Field inversion in the short circuit of a low-gain field-stop IGBT

During a short circuit the channel of an insulated-gate bipolar transistor (IGBT) conducts while the n-base carries a high voltage. Electrons and holes then cross the high-field region together, and their charge adds to that of the donors. If the electrons outweigh the holes by more than the donor density, the net charge changes sign and the field peak moves from the emitter side of the base to the buffer. This problem finds the current density at which that happens and the field on either side of it.

PROBLEM

A silicon field-stop IGBT of the 3300 V class has an n-base with donor density ND = 2 × 10¹³ cm⁻³ and thickness d = 0.035 cm. The base lies between the p-body on the emitter side and a more highly doped n-type buffer on the collector side. In the short circuit considered, the voltage across the n-base is V = 2500 V and the temperature is 300 K. The gate voltage sets the total current density J, and two values are of interest: J₁ = 50 A/cm² and J₂ = 150 A/cm².

The relative permittivity of silicon is 11.7 (compiled value, Ioffe Institute, 300 K). The remaining parameters belong to a model device:

• Both drift velocities are assumed to be saturated wherever the field strength exceeds an assumed value Fs = 2 × 10⁴ V/cm.
• The assumed saturation velocities are vn = 10⁷ cm/s for electrons and vp = 8 × 10⁶ cm/s for holes.
• Holes carry an assumed fraction γ = 0.3 of the current in the base, the same at every J.

The problem is one-dimensional and stationary. The donors are fully ionised and uniformly distributed. Diffusion currents, recombination and generation in the base, including impact ionisation, are left out of the model.

(a) Derive the net charge density in the high-field region. Show for which γ the field peak can move to the buffer, and above which current density Jc it does so.
(b) Evaluate Jc. Find also the largest hole fraction for which the peak lies at the buffer at J₂.
(c) Find the field at both ends of the base at J₁, Jc and J₂, and the range of J in which the velocities are saturated throughout the base.
(d) Find the charge per area that the buffer must supply to end the field, and the share of the power that is released in the buffer-side half of the base, at J₁ and J₂.
(e) A second device differs from the first in its hole fraction, assumed to be 0.5. Where is its field peak at J₂?

SOLUTION

(a) Net charge, gain condition and critical current density

Let x run from the junction between p-body and n-base, x = 0, to the buffer, x = d. The collector is positive, so the electric field points towards the emitter, in the direction of −x. Write its component as Eₓ = −F, where F is the field strength. Holes drift towards the emitter and electrons towards the buffer. Both motions carry current towards the emitter, so the two current densities add up to J, which is counted positive in that direction.

In a stationary state without generation or recombination, the hole current density and the electron current density are each independent of x. With q the elementary charge, they are

γJ = q p vp,  (1 − γ)J = q n vn,

where the velocities are saturated. The carrier densities there follow as

p = γJ/(q vp),  n = (1 − γ)J/(q vn).  (1)

The charge density is q(ND + p − n), which we write as q Neff:

Neff = ND + (J/q) [γ/vp − (1 − γ)/vn].  (2)

Poisson's equation is ε dEₓ/dx = q Neff, with ε the permittivity of silicon. For the field strength F = −Eₓ it reads

dF/dx = −q Neff/ε.  (3)

Positive net charge makes F fall towards the buffer, and negative net charge makes it rise towards the buffer.

Since ND is positive, Neff can become negative only if the bracket in (2) is negative. This requires γ vn < (1 − γ) vp, or

γ < γ₀,  γ₀ = vp/(vp + vn).  (4)

The condition can also be put in terms of the gain of the internal pnp transistor. The p-body collects the hole current γJ, while the channel supplies the electron current (1 − γ)J as base current. The current gain is therefore β = γ/(1 − γ), which increases with γ and equals vp/vn at γ = γ₀. Condition (4) is thus the same as β < vp/vn, and this is the sense in which the device must have a low gain.

For γ < γ₀ the net charge vanishes at

Jc = q ND / [(1 − γ)/vn − γ/vp].  (5)

Multiplying numerator and denominator by vn, and using 1 + vn/vp = 1/γ₀, gives the shorter form

Jc = J₀/(1 − γ/γ₀),  J₀ = q ND vn.  (6)

Equation (2) then becomes

Neff = ND (1 − J/Jc).  (7)

It remains to show that the sign of Neff fixes the position of the peak. The field strength is continuous in the base, so it has a largest value there, and this value is at least the mean V/d. Here

V/d = 2500 V / 0.035 cm = 7.14 × 10⁴ V/cm,

which exceeds Fs. The velocities are therefore saturated at the peak and in its neighbourhood, and (3) holds there with Neff from (2). If Neff is not zero, the slope at the peak is not zero, so the peak cannot lie inside the base. It lies at one of the two ends:

• For J < Jc, F falls with x, and the peak is at the p-body, x = 0.
• For J > Jc, F rises with x, and the peak is at the buffer, x = d.

This argument needs saturated velocities at the peak, but not in the rest of the base.

(b) Numerical values

The limiting hole fraction is

γ₀ = vp/(vp + vn) = 0.444.

The device has γ = 0.3, which is smaller. In terms of gain, β = 0.429 lies below vp/vn = 0.800. The field peak can therefore move to the buffer.

The current density J₀ is

J₀ = q ND vn = (1.60 × 10⁻¹⁹ A s)(2 × 10¹³ cm⁻³)(10⁷ cm/s) = 32.0 A/cm².

With 1 − γ/γ₀ = 0.325, equation (6) gives

Jc = 32.0 A/cm² / 0.325 = 98.6 A/cm².

Thus J₁ lies below the critical value and J₂ above it. The holes compensate part of the electron charge, so Jc is larger than J₀, its value for γ = 0. As γ approaches γ₀ from below, Jc grows without bound.

For a given J, the condition Neff < 0 can be solved for the hole fraction. From (2),

γ (1/vp + 1/vn) < 1/vn − q ND/J.

Multiplication by vp vn/(vp + vn) gives

γ < γ*(J),  γ*(J) = γ₀ (1 − J₀/J).  (8)

At J₂ this is

γ* = 0.444 × (1 − 32.0/150) = 0.350.

The peak lies at the buffer for every hole fraction below this bound. At the bound itself the net charge is zero and the field is uniform. The bound is stricter than (4), because the surplus of electrons must also outweigh the donors.

(c) Field in the base

Suppose first that the velocities are saturated throughout the base. Then Neff is uniform and F is linear in x. The straight line with the slope (3) and the integral V over the base is

F(x) = V/d + (q Neff/ε)(d/2 − x).  (9)

At the middle of the base the field strength is V/d for every J. With (7), the end values are

F(0) = V/d + ΔF (1 − J/Jc),
F(d) = V/d − ΔF (1 − J/Jc),  ΔF = q ND d/(2ε).  (10)

For the numbers it is convenient to use

ε/q = 6.47 × 10⁶ V⁻¹ cm⁻¹,

so that

ΔF = (2 × 10¹³ cm⁻³)(0.035 cm) / (2 × 6.47 × 10⁶ V⁻¹ cm⁻¹) = 5.41 × 10⁴ V/cm.

The supposition must now be checked. The smaller of the two end values is V/d − ΔF |1 − J/Jc|, and it must not be less than Fs. Hence

|1 − J/Jc| ≤ r,  r = (V/d − Fs)/ΔF = 0.950.  (11)

Since r is smaller than 1, the range has a positive lower limit:

Jc(1 − r) = 4.92 A/cm²,
Jc(1 + r) = 192 A/cm².

Both J₁ and J₂ lie in this range, and so does Jc, so (10) may be used for all three. Outside the range the linear profile no longer holds across the whole base, but the position of the peak found in (a) does.

At J₂ the carrier densities from (1) are

p = 0.3 × 150 A/cm² / (q vp) = 3.51 × 10¹³ cm⁻³,
n = (1 − 0.3) × 150 A/cm² / (q vn) = 6.55 × 10¹³ cm⁻³.

Their difference n − p = 3.04 × 10¹³ cm⁻³ exceeds the donor density, and the net density is

Neff = ND + p − n = −1.04 × 10¹³ cm⁻³.

The results for the three current densities are as follows.

J = J₁ = 50 A/cm²:
Neff = 9.86 × 10¹² cm⁻³
F(0) = 9.81 × 10⁴ V/cm
F(d) = 4.47 × 10⁴ V/cm

J = Jc = 98.6 A/cm²:
Neff = 0
F(0) = F(d) = 7.14 × 10⁴ V/cm

J = J₂ = 150 A/cm²:
Neff = −1.04 × 10¹³ cm⁻³
F(0) = 4.32 × 10⁴ V/cm
F(d) = 9.97 × 10⁴ V/cm

The voltage is the same in all three cases. The current tilts the field profile about its fixed value at the middle of the base, and the tilt changes sign at Jc.

At J₁ the field strength falls from the p-body to the buffer, at Jc it is uniform, and at J₂ it rises. The plot shows F(x) from (9) for these three current densities, with V = 2500 V, ND = 2 × 10¹³ cm⁻³ and γ = 0.3 held fixed. The three lines cross at the middle of the base and stay above Fs throughout.

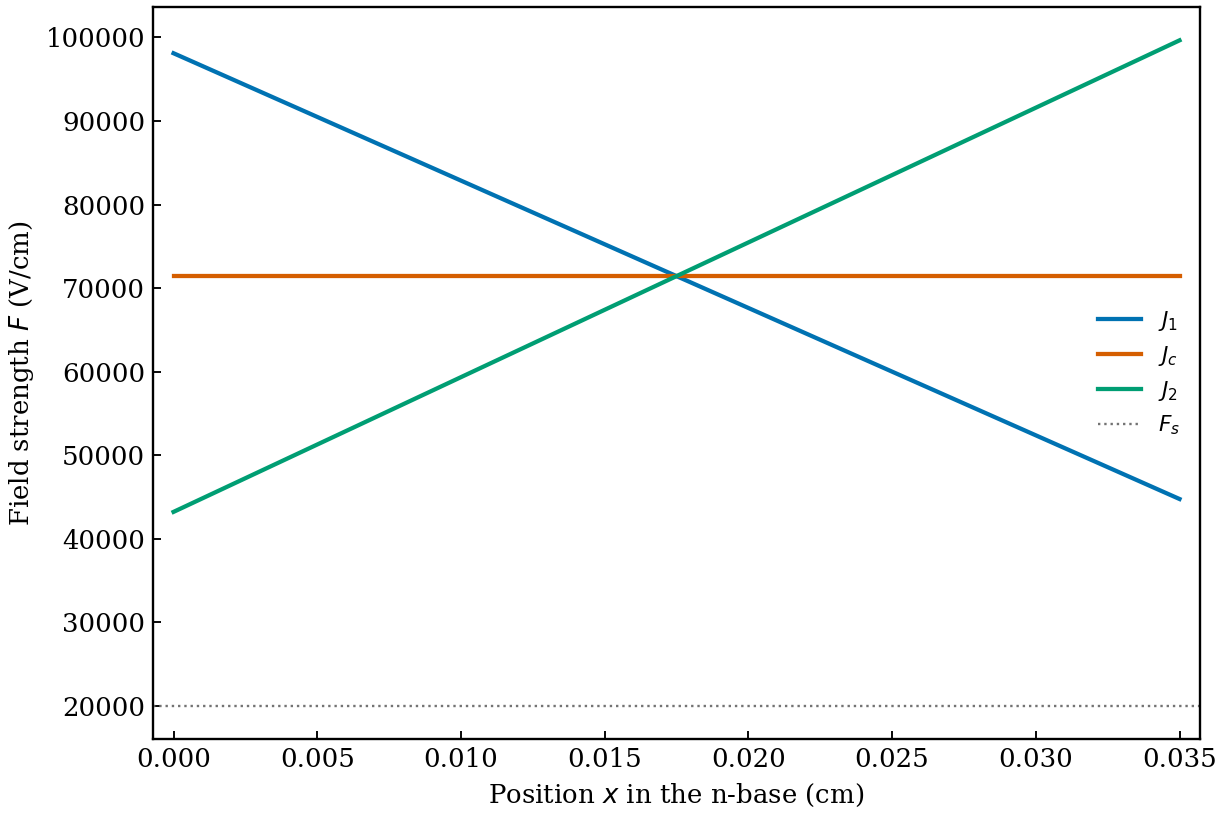

(d) Charge in the buffer and distribution of the power

In the buffer the field strength drops from F(d) to a value that is taken as zero. Integrating Poisson's equation over this drop gives the net positive charge per area, in units of q:

σ = ε F(d)/q.  (12)

For the two current densities,

J₁: σ = (6.47 × 10⁶ V⁻¹ cm⁻¹)(4.47 × 10⁴ V/cm) = 2.89 × 10¹¹ cm⁻²,
J₂: σ = (6.47 × 10⁶ V⁻¹ cm⁻¹)(9.97 × 10⁴ V/cm) = 6.44 × 10¹¹ cm⁻².

The required charge grows by a factor of 2.23, although the voltage across the base is unchanged. This σ is a net charge: it includes the mobile carriers in the buffer as well as its donors.

The field does work on the carriers at the rate J F per volume. Over the whole base this amounts to J V per area. The share h of the buffer-side half follows from (9):

h = (1/V) ∫ F dx, taken from d/2 to d,
h = 1/2 − q Neff d²/(8εV).  (13)

With (7) and the definition of ΔF, the second term can be written as (1/4)(ΔF d/V)(1 − J/Jc). The prefactor is

(1/4)(ΔF d/V) = (1/4)(5.41 × 10⁴ V/cm)(0.035 cm)/(2500 V) = 0.189.

This gives

J₁: h = 0.407,
J₂: h = 0.599.

Below Jc the larger part of the power is released in the emitter-side half of the base, and above Jc in the buffer-side half. At J₂ the local power density is

J₂ F(0) = 6.48 × 10⁶ W/cm³ at the p-body,
J₂ F(d) = 1.49 × 10⁷ W/cm³ at the buffer.

(e) The device with the larger hole fraction

The hole fraction 0.5 exceeds γ₀ = 0.444, so the bracket in (2) is positive. The current now adds positive charge to that of the donors. At J₂,

Neff = ND + (J₂/q)[γ/vp − (1 − γ)/vn] = 3.17 × 10¹³ cm⁻³.

This is larger than ND. By the argument in (a), the field peak is at the p-body, and it stays there at every current density, because Neff remains positive for all J.

The end values must not be taken from (9) in this case. The formula would give F(d) = −1.44 × 10⁴ V/cm, and a negative field strength contradicts the supposition of saturated velocities throughout the base. The argument for the position of the peak does not use that supposition.

RESULT

For γ < vp/(vp + vn), the field peak moves to the buffer above

Jc = q ND / [(1 − γ)/vn − γ/vp].

For the model device Jc = 98.6 A/cm². At J₂ = 150 A/cm² the field strength rises from 4.32 × 10⁴ V/cm at the p-body to 9.97 × 10⁴ V/cm at the buffer. These values rest on the assumed velocities and hole fraction, on one-dimensional stationary drift, and on a base without generation or recombination.